# Bake-out time of hydrogen from a plated film with reversible traps

A plated film of thickness $L$ starts uniformly loaded with hydrogen. Its substrate side is blocked, its open surface is held at zero hydrogen concentration, and its traps are dilute and fast. At constant temperature the fraction of the hydrogen that remains at a late time $t$ is

$$F(t)\simeq\frac{8}{\pi^2}\exp\left[-\frac{\pi^2Dt}{4L^2(1+R)}\right].\tag{1}$$

Here $D$ is the diffusivity of free hydrogen and $R$ is the equilibrium ratio of trapped to free hydrogen. The sign $\simeq$ means that the ratio of the two sides tends to 1 as $t$ grows.

### 1. At "a plated film": the premises

- **Geometry.** The film is planar, homogeneous and laterally unbounded. The coordinate $x$ runs from the substrate, $x=0$, to the open surface, $x=L$. The temperature $T$ and all material parameters are independent of $x$ and $t$.
- **Two populations.** Free hydrogen, $c$ atoms per unit volume, occupies a small fraction of the $N_L$ ordinary interstitial sites per unit volume. Trapped hydrogen, $c_{\rm tr}=N_{\rm tr}\theta$, occupies a fraction $\theta$ of the $N_{\rm tr}$ traps per unit volume. No hydrogen is produced in the film or converted to a third form.
- **Traps.** The traps are of one kind, are immobile, hold one atom each and do not interact.
- **Transport.** Free hydrogen obeys Fick's law, with flux $J=-D\,\partial c/\partial x$. A trapped atom has to be released before it moves.
- **Boundaries.** For $t>0$ the blocked side has $J(0,t)=0$ and the open surface has $c(L,t)=0$.
- **Start.** At $t=0$ the total concentration $C=c+c_{\rm tr}$ has the uniform value $C_0$, divided between the two populations as in equilibrium at the bake temperature.

Exchange between the populations follows mass action. Capture is proportional to the free concentration and to the fraction of empty traps, and release is proportional to the fraction of filled traps:

$$\frac{\partial\theta}{\partial t}=\kappa c\,(1-\theta)-p\,\theta.\tag{2}$$

The constant $\kappa$ is the capture coefficient and $p$ is the release rate of one trapped atom. "Reversible" means $p>0$. "Dilute" means $\theta\ll1$, so that $1-\theta$ is replaced by 1. "Fast" means the limit of large $\kappa$ and $p$ at fixed $\kappa/p$, in which capture and release balance at every point.

### 2. At $D$: what moves and what is counted

A slice between $x$ and $x+dx$ holds $C\,dx$ atoms per unit area. Capture and release move atoms between the populations inside the slice and leave this sum unchanged. The sum therefore changes at the rate $J(x)-J(x+dx)$, and Fick's law gives

$$\frac{\partial}{\partial t}\,(c+c_{\rm tr})=D\,\frac{\partial^2c}{\partial x^2}.\tag{3}$$

The left side contains both populations, because both are stored. The right side contains the free population, because that one carries the flux. Equation (3) uses neither the dilute nor the fast premise.

### 3. At $R$: why one number describes the traps

For fast traps the two terms on the right of (2) balance:

$$\frac{\theta}{1-\theta}=\frac{\kappa}{p}\,c.\tag{4}$$

For dilute traps this becomes $\theta=\kappa c/p$. Multiplication by $N_{\rm tr}$ gives

$$c_{\rm tr}=Rc,\qquad R=\frac{\kappa N_{\rm tr}}{p}.\tag{5}$$

The ratio $R$ contains no concentration, so it has the same value at every depth and throughout the bake.

To express $R$ through an energy, put the energy of an atom on an ordinary site at zero and that of a trapped atom at $-E_b$, with binding energy $E_b>0$. Assume ideal mixing on each set of sites and equal vibrational entropy on both. Apart from a common constant, the chemical potentials are then

$$\mu_{\rm free}=k_BT\ln\frac{c}{N_L},\qquad \mu_{\rm tr}=-E_b+k_BT\ln\frac{\theta}{1-\theta},$$

where $k_B$ is Boltzmann's constant and $c\ll N_L$ has been used. Equating them gives $\theta/(1-\theta)=(c/N_L)\,e^{E_b/k_BT}$. Comparison with (4) fixes $\kappa/p=e^{E_b/k_BT}/N_L$, and hence

$$R=\frac{N_{\rm tr}}{N_L}\,e^{E_b/k_BT}.\tag{6}$$

### 4. At $1+R$: why the traps divide the diffusivity

By (5) the total concentration is $C=(1+R)c$. Since $R$ is constant, the factor $1+R$ can be taken outside the time derivative in (3):

$$\frac{\partial c}{\partial t}=D_{\rm eff}\,\frac{\partial^2c}{\partial x^2},\qquad D_{\rm eff}=\frac{D}{1+R}.\tag{7}$$

The divisor is the ratio of all hydrogen to mobile hydrogen. The 1 counts the free atoms and the $R$ counts the trapped ones, so a film without traps has $D_{\rm eff}=D$.

Equation (7) is to be solved with $\partial c/\partial x=0$ at $x=0$, with $c=0$ at $x=L$, and with the initial value $c_0=C_0/(1+R)$. The remaining fraction is defined by

$$F(t)=\frac{1}{C_0L}\int_0^LC\,dx=\frac{1}{c_0L}\int_0^Lc\,dx.\tag{8}$$

The factor $1+R$ cancels between numerator and denominator. The same function $F$ thus describes the free, the trapped and the total hydrogen.

### 5. At $4L^2$: a quarter of a wave fits into the film

Insert a product $c=X(x)G(t)$ into (7) and divide by $D_{\rm eff}XG$. One side then depends on $t$ alone and the other on $x$ alone, so both equal a constant, written $-\lambda^2$:

$$X''=-\lambda^2X,\qquad \frac{dG}{dt}=-D_{\rm eff}\lambda^2G.$$

To find the sign of the constant, multiply the first equation by $X$ and integrate by parts. The boundary term $XX'$ vanishes at both ends, which leaves $\lambda^2\int_0^LX^2dx=\int_0^LX'^2dx$. The right side is positive, because a constant $X$ with $X(L)=0$ would vanish everywhere. Hence $\lambda^2>0$, and $X$ is a combination of $\cos\lambda x$ and $\sin\lambda x$.

The condition $X'(0)=0$ removes the sine. The condition $X(L)=0$ then requires $\cos\lambda L=0$, so

$$\lambda_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\dots$$

Mode $n$ decays as $\exp(-D_{\rm eff}\lambda_n^2t)=\exp[-(2n+1)^2t/\tau]$, with

$$\tau=\frac{1}{D_{\rm eff}\lambda_0^2}=\frac{4L^2(1+R)}{\pi^2D}.\tag{9}$$

The slowest mode has wavelength $4L$, with a crest at the substrate and a node at the surface. Squaring its wavenumber $\pi/2L$ produces the factor $\pi^2/4L^2$ in (1).

Every mode is even in $x$. Reflected in the substrate plane, the solution therefore describes a free-standing film of thickness $2L$ that is open on both faces. It follows that opening the second face of a film of thickness $L$ replaces $L$ by $L/2$ in (9) and divides $\tau$ by 4.

### 6. At $8/\pi^2$: a projection times an average

By the Sturm–Liouville theorem the functions $\cos\lambda_nx$ are complete for square-integrable functions on $0\le x\le L$. The product of two of them is half the sum of $\cos(\lambda_m-\lambda_n)x$ and $\cos(\lambda_m+\lambda_n)x$. Both $(\lambda_m-\lambda_n)L$ and $(\lambda_m+\lambda_n)L$ are whole multiples of $\pi$, so

$$\int_0^L\cos\lambda_mx\,\cos\lambda_nx\,dx=\frac L2\,\delta_{mn}.$$

Write the initial state as $c_0=\sum_n a_n\cos\lambda_nx$, multiply by one of the cosines and integrate. With $\sin\lambda_nL=(-1)^n$ this gives

$$a_n=\frac{2c_0}{L}\,\frac{\sin\lambda_nL}{\lambda_n}=\frac{4c_0}{\pi}\,\frac{(-1)^n}{2n+1},$$

and the concentration is

$$c(x,t)=\frac{4c_0}{\pi}\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}\cos(\lambda_nx)\,e^{-(2n+1)^2t/\tau}.\tag{10}$$

For $t>0$ the exponentials make the series and its derivatives converge uniformly in $x$, so it may be differentiated and integrated term by term. There is no second solution. The difference $w$ of two solutions starts at zero and obeys $\frac{d}{dt}\int_0^L w^2dx=-2D_{\rm eff}\int_0^L(\partial w/\partial x)^2dx\le0$, so it stays zero.

The average of $\cos\lambda_nx$ over the film is $2(-1)^n/[(2n+1)\pi]$. When (10) is inserted into (8), the two alternating signs cancel:

$$F(t)=\frac{8}{\pi^2}\sum_{n=0}^\infty\frac{e^{-(2n+1)^2t/\tau}}{(2n+1)^2}.\tag{11}$$

The term $n=0$ is the right side of (1). Its prefactor is the product of $4/\pi$, the amplitude of the slowest mode in a flat profile of unit height, and $2/\pi$, the average of that mode. Since $\sum_n(2n+1)^{-2}=\pi^2/8$, the full series gives $F(0)=1$. The share $1-8/\pi^2$ that (1) lacks at $t=0$ belongs to the faster modes.

The series also closes the balance at the surface. Differentiating (10) gives the outflow

$$J(L,t)=\frac{2Dc_0}{L}\sum_{n=0}^\infty e^{-(2n+1)^2t/\tau}.$$

By (9) and (11) this equals $-(1+R)c_0L\,dF/dt$, the rate at which the film loses hydrogen per unit area.

### 7. At "late": how much the first term leaves out

Factor the first term out of (11) and use $(2n+1)^2-1=4n(n+1)$:

$$F=\frac{8}{\pi^2}\,e^{-t/\tau}\,[1+\varepsilon(t)],\qquad \varepsilon(t)=\sum_{n=1}^\infty\frac{e^{-4n(n+1)t/\tau}}{(2n+1)^2}.$$

Every term of $\varepsilon$ is positive, and $4n(n+1)\ge8$ for $n\ge1$. Replacing each exponential by $e^{-8t/\tau}$ gives

$$0<\varepsilon(t)\le\left(\frac{\pi^2}{8}-1\right)e^{-8t/\tau}.\tag{12}$$

Thus $\varepsilon$ tends to zero, which proves (1). "Late" means that the bound (12) lies below the relative error one is prepared to accept. At every finite time (1) underestimates the remaining hydrogen of the series (11).

How soon does the first term suffice? The plot shows $F$ on a logarithmic axis against $t/\tau$, the only combination in which $L$, $D$ and $R$ enter: the series (11) starts at 1 and runs between the upper bound from (12) and the straight line of (1), which starts at $8/\pi^2$ = 0.811. The three curves merge well within one decay time, and at $t=\tau/2$ the correction $\varepsilon$ is already below 0.43 %.

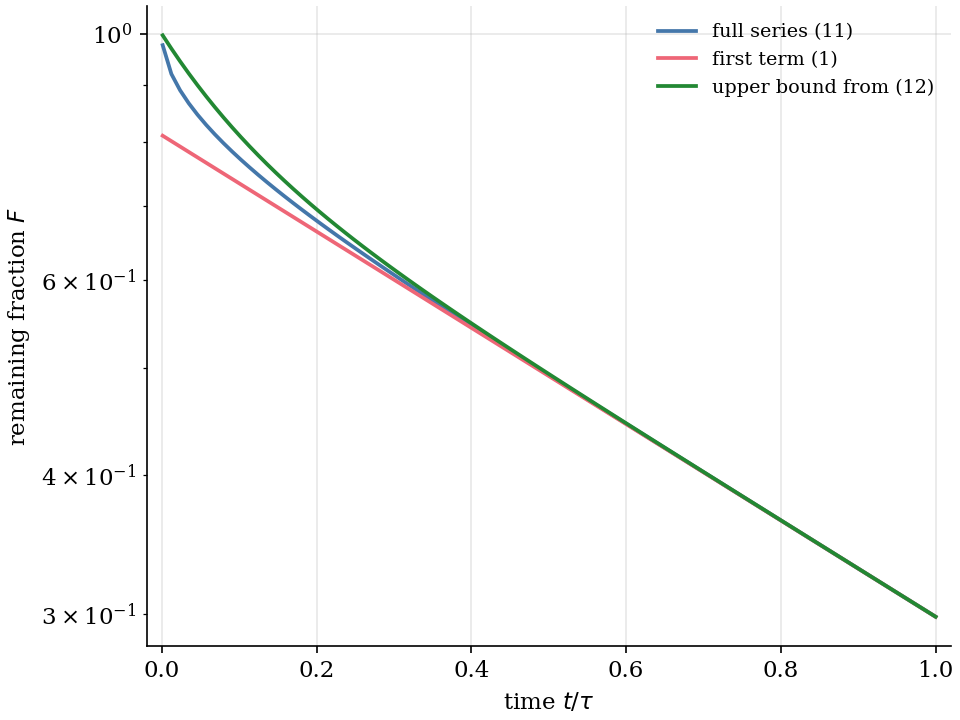

### 8. At "bake-out time": solving for $t$

Define the bake-out time as the time at which $F$ has fallen to a chosen fraction $f<8/\pi^2$. Setting the right side of (1) equal to $f$ and taking logarithms gives

$$t_f=\tau\ln\frac{8}{\pi^2f}=\frac{4L^2(1+R)}{\pi^2D}\,\ln\frac{8}{\pi^2f}.\tag{13}$$

This time is proportional to $L^2$ and to $1+R$, and it is independent of $C_0$. Each further reduction of $f$ by a factor of ten adds $\tau\ln10$.

The full series reaches $f$ at a time $t^*$ that satisfies $t^*=t_f+\tau\ln[1+\varepsilon(t^*)]$, so $t^*>t_f$. The function $\varepsilon$ decreases with time, and $\ln(1+\varepsilon)<\varepsilon$. Using (12) with $e^{-t_f/\tau}=\pi^2f/8$ then gives

$$0<t^*-t_f<\Delta_f,\qquad \Delta_f=\tau\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2f}{8}\right)^8.\tag{14}$$

### 9. At "uniformly loaded": what the initial profile decides

Replace the flat start by a bounded, non-negative free concentration $c_i(x)$, again in equilibrium with the traps. The modes and their decay rates follow from (7) and the boundary conditions, so they are unchanged. The amplitude of the slowest mode becomes $(2/L)\int_0^Lc_i\cos\lambda_0x\,dx$. Multiplying by the average $2/\pi$ and dividing by the mean of $c_i$ gives

$$F\simeq A\,e^{-t/\tau},\qquad A=\frac4\pi\,\frac{\int_0^Lc_i\cos(\pi x/2L)\,dx}{\int_0^Lc_i\,dx}.$$

The quotient of integrals is a weighted mean of a cosine that lies between 0 and 1, so $0<A<4/\pi$. A flat profile gives $A=8/\pi^2$, and a profile concentrated at the substrate approaches $4/\pi$. The ratio of these two values is $\pi/2$. An unknown initial profile can therefore lengthen the one-term bake-out time by at most $\tau\ln(\pi/2)$.

### 10. At "fast": fast compared with what

Keep the traps dilute and the start uniform, but let $p$ be finite, with $R>0$. Equation (2) becomes $\partial c_{\rm tr}/\partial t=p(Rc-c_{\rm tr})$. Expand $c$ and $c_{\rm tr}$ in the functions $\cos\lambda_nx$, and call their amplitudes in one mode $u$ and $v$. With $q=D\lambda_n^2$, equations (2) and (3) give

$$\frac{du}{dt}=-(q+Rp)\,u+p\,v,\qquad \frac{dv}{dt}=Rp\,u-p\,v.$$

A solution proportional to $e^{-st}$ exists when the determinant of this pair vanishes:

$$s^2-[q+p(1+R)]\,s+pq=0.\tag{15}$$

The left side equals $pq>0$ at $s=0$, equals $-Rp^2<0$ at $s=p$, and is positive for large $s$. The two roots are therefore real, with $0<s_-<p<s_+$. Write $\tau_n=(1+R)/q=\tau/(2n+1)^2$ for the decay time of the mode in local equilibrium. The sum of the roots divided by their product is

$$\frac1{s_-}+\frac1{s_+}=\tau_n+\frac1p.$$

Since $0<1/s_+<1/p$, the longer time constant obeys

$$\tau_n<\frac1{s_-}<\tau_n+\frac1p.\tag{16}$$

Since $1/s_->1/p$, the same sum also gives $1/s_+<\tau_n$.

The prefactor follows from the total amplitude $y=u+v$, which obeys $dy/dt=-qu$. The equilibrium start has $u=y/(1+R)$, so the initial slope is $-y(0)/\tau_n$. Matching value and slope gives

$$\frac{y(t)}{y(0)}=B\,e^{-s_-t}+(1-B)\,e^{-s_+t},\qquad 1-B=\frac{1/\tau_n-s_-}{s_+-s_-}.$$

Because $s_-<1/\tau_n<s_+$, the weight $B$ lies between 0 and 1. By (16) all modes with $n\ge1$ have time constants below $\tau/9+1/p$, which is less than $\tau$ when $p\tau>9/8$. Under that condition $F\simeq(8/\pi^2)\,B\,e^{-s_-t}$, with $B$ and $s_-$ taken for $n=0$.

For this mode (16) shows that the numerator of $1-B$ is less than $1/[\tau(p\tau+1)]$. The denominator exceeds $p-1/\tau$. Hence

$$0<\frac{1}{s_-\tau}-1<\frac1{p\tau},\qquad 0<1-B<\frac1{p^2\tau^2-1}.\tag{17}$$

The condition $p\tau\gg1$ thus secures both the decay time and the prefactor of (1). "Fast" means that the mean stay in one trap, $1/p$, is short compared with the emptying time $\tau$ of the film.

### 11. At "dilute": a condition on the occupancy

Keep local equilibrium but retain the factor $1-\theta$ in (4), with $R$ still defined as $\kappa N_{\rm tr}/p$. Then $\theta=\kappa c/(p+\kappa c)$, and differentiation gives $dc_{\rm tr}/dc=R(1-\theta)^2$. The flux can be written as $J=-D_{\rm loc}\,\partial C/\partial x$, with

$$D_{\rm loc}=\frac{D}{dC/dc}=\frac{D}{1+R(1-\theta)^2}.$$

Equation (3) is now a nonlinear diffusion equation with a positive diffusivity. By the maximum principle $c$ stays between zero and its initial value, so $\theta$ stays between zero and its initial value $\theta_0$. Using $1+R(1-\theta)^2\ge(1+R)(1-\theta_0)^2$ gives

$$1\le\frac{D_{\rm loc}}{D_{\rm eff}}\le\frac1{(1-\theta_0)^2}.\tag{18}$$

These bounds do not contain $R$, so dilute traps may hold far more hydrogen than the ordinary sites do. The trapped hydrogen is part of the total, which gives $\theta_0<C_0/N_{\rm tr}$. A sufficient condition for diluteness is therefore $C_0\ll N_{\rm tr}$.

### 12. At "constant temperature": which energy sets the time

Assume $D=D_0\,e^{-E_m/k_BT}$, with migration energy $E_m$, and take $D_0$, $E_m$, $E_b$, $L$ and the site densities independent of temperature. Equation (6) gives $dR/d(1/k_BT)=E_bR$. Differentiating the logarithm of (9) then yields the apparent activation energy for bakes at different constant temperatures:

$$E_{\rm app}=\frac{d\ln\tau}{d(1/k_BT)}=E_m+\frac{R}{1+R}\,E_b.\tag{19}$$

The binding energy enters with the weight $R/(1+R)$, which is the trapped share of the hydrogen. The apparent energy tends to $E_m$ for $R\ll1$ and to $E_m+E_b$ for $R\gg1$.

### 13. In numbers: an electroless nickel–phosphorus film

A film 5 µm thick is baked at 180 °C, that is at 453.15 K. It is represented by a model film that obeys the premises of comment 1. All parameters in the following table are assumed, so the results belong to the model and are not properties of the alloy.

| Assumed parameter | Value |
|---|---|
| Diffusion prefactor $D_0$ | 2 × 10⁻⁷ m²/s |
| Migration energy $E_m$ | 0.40 eV |
| Binding energy $E_b$ | 0.45 eV |
| Density of ordinary sites $N_L$ | 10²⁹ m⁻³ |
| Density of traps $N_{\rm tr}$ | 10²⁷ m⁻³ |
| Initial total hydrogen $C_0$ | 10²⁵ m⁻³ |
| Attempt frequency for release $\nu$ | 10¹³ s⁻¹ |

The release rate is assumed to be $p=\nu\,e^{-(E_m+E_b)/k_BT}$, and $\kappa$ then follows from (5) and (6).

At the bake temperature $k_BT$ is 0.0390 eV, and the free diffusivity is 7.12 × 10⁻¹² m²/s. Equation (6) gives $R$ = 1011, so $D_{\rm eff}$ is 7.03 × 10⁻¹⁵ m²/s. By (9) the decay time is $\tau$ = 24.0 min, against 1.42 s for the same film without traps. The apparent activation energy (19) is 0.850 eV.

The premises can be checked with these values. The initial occupancy of the ordinary sites is $c_0/N_L$ = 9.9 × 10⁻⁸, far below 1. The trap occupancy is below $C_0/N_{\rm tr}$ = 0.010, for which the upper bound in (18) lies about 2.0 % above 1. The release rate is 3500 s⁻¹, so $p\tau$ = 5.1 × 10⁶, and the bound (17) on the relative change of the decay time is 2.0 × 10⁻⁷.

Equations (13) and (14) give the bake-out times and the bounds on the error made by keeping one term:

| Remaining fraction $f$ | $t_f$ with traps (min) | Bound $\Delta_f$ (s) | $t_f$ without traps (s) |
|---|---|---|---|
| 0.5 | 11.6 | 7.1 | 0.688 |
| 0.1 | 50.2 | 1.8 × 10⁻⁵ | 2.98 |
| 0.01 | 106 | 1.8 × 10⁻¹³ | 6.26 |

The traps lengthen each of these times by the factor $1+R$ = 1012. The model film reaches the remaining fraction 0.01 after 106 min at 180 °C, and each further factor of ten takes another 55.3 min.